# Interface-limited onset and plateau of bond breaking

## Statement

A deuterium-annealed Si/SiO$_2$ interface carries $N_0$ Si–D bonds per unit area. Under constant stress, $N(t)$ of them are broken at time $t$. If the released D atoms stay in an interface layer of thickness $d$, and $N\ll N_0$, then

$$
N(t)=N_p\tanh\frac{t}{\tau},\qquad
N_p=\sqrt{\frac{k_f N_0 d}{k_r}},\qquad
\tau=\sqrt{\frac{d}{k_f N_0 k_r}} .
$$

Here $k_f$ is the breaking rate per bond (unit s$^{-1}$) and $k_r$ the repassivation coefficient (unit cm$^3$/s). The two limits are

$$
N\simeq k_fN_0t\quad(t\ll\tau),\qquad N\simeq N_p\quad(t\gg\tau).
$$

**Bounds with depletion and escape.** Let the supply of intact bonds be depleted, and let D diffuse from the layer into the oxide with diffusivity $D_\mathrm{ox}$. Define

$$
\varepsilon=\frac{N_p}{N_0},\qquad
\delta(t)=\frac{2}{d}\sqrt{\frac{D_\mathrm{ox}t}{\pi}},\qquad
Y_\kappa(s)=\frac{\tanh\beta s}{\beta+\tfrac{\kappa}{2}\tanh\beta s},\qquad
\beta=\sqrt{1+\tfrac{\kappa^2}{4}} .
$$

Then

$$
Y_{\varepsilon}(t/\tau)\;\le\;\frac{N(t)}{N_p}\;\le\;Y_{-\delta(t)}(t/\tau).
$$

Since $Y_0(s)=\tanh s$, both bounds tend to the tanh law as $\varepsilon\to0$ and $\delta\to0$. The condition $\delta\ll1$ means $t\ll t_D$ with $t_D=\pi d^2/(4D_\mathrm{ox})$. The plateau therefore occupies the window $\tau\ll t\ll t_D$, provided that $\varepsilon\ll1$ and $\tau\ll t_D$.

## Premises

1. At $t=0$ all $N_0$ bonds are intact, and neither layer nor oxide contains free D.
2. Stress and temperature are constant, so $k_f$, $k_r$ and $D_\mathrm{ox}$ are constant. Each broken bond leaves one dangling bond and releases one D atom.
3. A dangling bond is repassivated at the rate $k_r n$, where $n$ is the volume concentration of D, taken as uniform in the layer. Free D remains atomic and has no other sink.
4. For the bounds, the oxide beyond the layer is a half-space $x>0$ with one-dimensional diffusion, and the D concentration $c(x,t)$ is continuous at its edge: $c(0,t)=n(t)$.

The tanh law adds two premises: no D leaves the layer, and $N_0-N$ is replaced by $N_0$.

## Proof of the tanh law

**Rate equation.** Let $M(t)$ be the amount of D per unit area that has left the layer. Each broken bond corresponds to one free D atom, so the layer holds $N-M$ atoms per unit area and $n=(N-M)/d$. Breaking minus repassivation gives

$$
\frac{dN}{dt}=k_f(N_0-N)-\frac{k_r}{d}\,N(N-M). \tag{1}
$$

With $M=0$ and $N_0-N$ replaced by $N_0$, this becomes

$$
\frac{dN}{dt}=k_fN_0-\frac{k_r}{d}N^2. \tag{2}
$$

**Scaling.** Put $N=N_p\,y$ and $t=\tau s$. The definitions of $N_p$ and $\tau$ give

$$
\frac{N_p}{\tau}=k_fN_0,\qquad \frac{k_rN_p^2}{d}=k_fN_0 .
$$

Division of (2) by $k_fN_0$ leaves

$$
\frac{dy}{ds}=1-y^2,\qquad y(0)=0 .
$$

**Integration.** For $0\le y<1$ the right-hand side is positive, and the variables separate:

$$
s=\int_0^y\frac{du}{1-u^2}=\operatorname{artanh}y
\quad\Longrightarrow\quad y=\tanh s .
$$

This solution stays below 1 at every finite $s$, so the separation holds throughout. Restoring the scales gives the stated law.

**Limits.** From $\tanh s=s-s^3/3+\dots$,

$$
N=k_fN_0t\left[1-\frac13\left(\frac t\tau\right)^2+\dots\right].
$$

The initial slope contains neither $k_r$ nor $d$: repassivation needs both a dangling bond and a free D atom, and both start at zero. At long times,

$$
1-\frac{N}{N_p}=\frac{2}{e^{2t/\tau}+1}\to0 .
$$

On the plateau, breaking and repassivation balance, $k_fN_0=k_rN_p^2/d$. The slope scales as $k_f$, the plateau as $\sqrt{k_f}$.

## Proof of the bounds

**Auxiliary equation.** The function $Y_\kappa$ solves

$$
Y'=1-\kappa Y-Y^2,\qquad Y(0)=0. \tag{3}
$$

To show this, set $Y=u'/u$. Equation (3) becomes $u''+\kappa u'-u=0$ with $u(0)=1$, $u'(0)=0$. Its characteristic roots are $-\kappa/2\pm\beta$, hence

$$
u=e^{-\kappa s/2}\left[\cosh\beta s+\frac{\kappa}{2\beta}\sinh\beta s\right],\qquad
u'=e^{-\kappa s/2}\,\frac{\sinh\beta s}{\beta},
$$

where $\beta^2-\kappa^2/4=1$ was used in $u'$. The quotient $u'/u$ is $Y_\kappa$. Its denominator is positive because $\beta>|\kappa|/2$.

**The layer content stays below $N_p$.** Let $q=N-M$ and let $J=dM/dt$ be the flux into the oxide. Then

$$
\frac{dq}{dt}=k_f(N_0-N)-\frac{k_r}{d}Nq-J .
$$

First, $N\le N_0$ and $q\ge0$. At $N=N_0$ breaking stops, so $N$ cannot rise further. At $q=0$ capture stops and the oxide can give D back but not take any, so $q$ cannot fall further. By the maximum principle for diffusion, $c\ge0$, and so $M=\int_0^\infty c\,dx\ge0$.

Now suppose that $q$ reaches $N_p$ for the first time at $t_*$. Up to then the edge concentration was at most $N_p/d$. By the maximum principle no point of the oxide exceeds this value, which gives $J(t_*)\ge0$. Also $N=q+M\ge N_p$. Therefore

$$
\frac{dq}{dt}\bigg|_{t_*}\le k_fN_0-k_fN-\frac{k_rN_p^2}{d}=-k_fN<0 ,
$$

which contradicts an approach to $N_p$ from below. Hence $q<N_p$ at all times.

**Escaped amount.** The edge concentration $q/d$ is thus below $N_p/d$. Comparison with a half-space whose edge is held at $N_p/d$ gives

$$
c(x,t)\le\frac{N_p}{d}\operatorname{erfc}\frac{x}{2\sqrt{D_\mathrm{ox}t}} .
$$

Integration over $x$, with $\int_0^\infty\operatorname{erfc}z\,dz=1/\sqrt\pi$, yields

$$
0\le M(t)\le\frac{2N_p}{d}\sqrt{\frac{D_\mathrm{ox}t}{\pi}}=\delta(t)\,N_p .
$$

**Comparison.** Put $m=M/N_p$ and note that $k_f\tau=\varepsilon$. Equation (1) in scaled form is

$$
\frac{dy}{ds}=1-\varepsilon y-y^2+m\,y .
$$

Fix a final time $t$. Since $\delta$ increases with time, $0\le m\le\delta(t)$ at all earlier times. With $y\ge0$ and $\varepsilon\ge0$,

$$
1-\varepsilon y-y^2\;\le\;\frac{dy}{ds}\;\le\;1+\delta(t)\,y-y^2 .
$$

The outer expressions are the right-hand sides of (3) for $\kappa=\varepsilon$ and $\kappa=-\delta(t)$. All three solutions start at zero, so the comparison theorem for first-order equations gives the stated bounds. $\blacksquare$

## Numerical illustration

Take a model of a deuterium-annealed Si/SiO$_2$ interface with these assumed parameters:

| Assumed parameter | Value |
|---|---|
| $N_0$ | 5 × 10¹² cm$^{-2}$ |
| $d$ | 1 nm |
| $k_f$ | 0.02 s$^{-1}$ |
| $k_r$ | 10⁻¹⁶ cm$^3$/s |
| $D_\mathrm{ox}$ | 10⁻¹⁷ cm$^2$/s |

The plateau density is $N_p=$ 1.00 × 10¹⁰ cm$^{-2}$, the rise time is $\tau=$ 0.100 s, and the escape time is $t_D=$ 785 s. The ratio $\varepsilon=N_p/N_0$ is 0.00200.

- **Onset, $t=$ 0.01 s.** The tanh law gives $N=$ 9.967 × 10⁸ cm$^{-2}$; the linear law $k_fN_0t$ gives 1.000 × 10⁹ cm$^{-2}$.
- **Plateau, $t=$ 0.4 s.** The tanh law gives $N=$ 9.993 × 10⁹ cm$^{-2}$. Here $\delta=$ 0.0226, and the bounds with depletion and escape are 9.983 × 10⁹ cm$^{-2}$ and 1.011 × 10¹⁰ cm$^{-2}$. Their separation is 1.23 % of the tanh value.

These numbers belong to the model with the assumed parameters. In it, bond breaking reaches its interface-limited plateau before escape into the oxide becomes appreciable.

The density of broken bonds first follows the linear law, then bends away from it near $t=\tau$, where the two limits cross, and levels off at $N_p$. The curves show the tanh law and its short-time limit against time on logarithmic axes, with $N_0=$ 5 × 10¹² cm$^{-2}$, $d=$ 1 nm, $k_f=$ 0.02 s$^{-1}$ and $k_r=$ 10⁻¹⁶ cm$^3$/s held fixed.

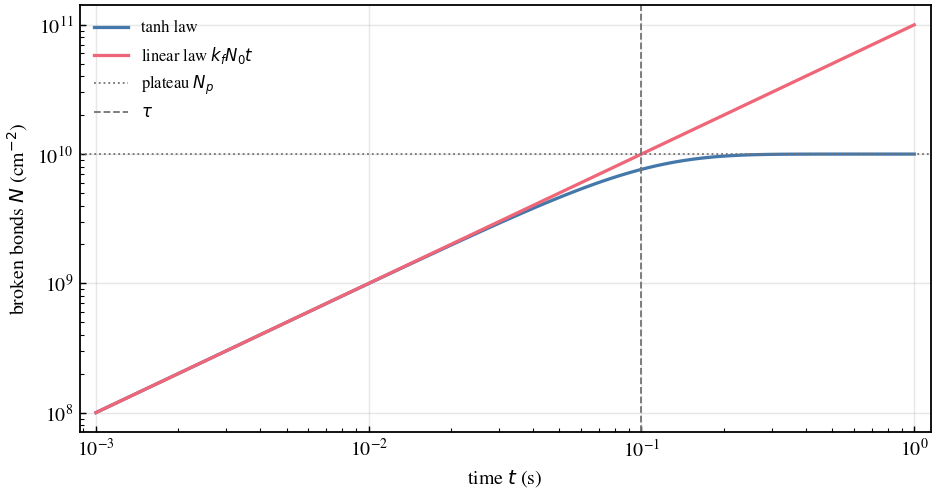

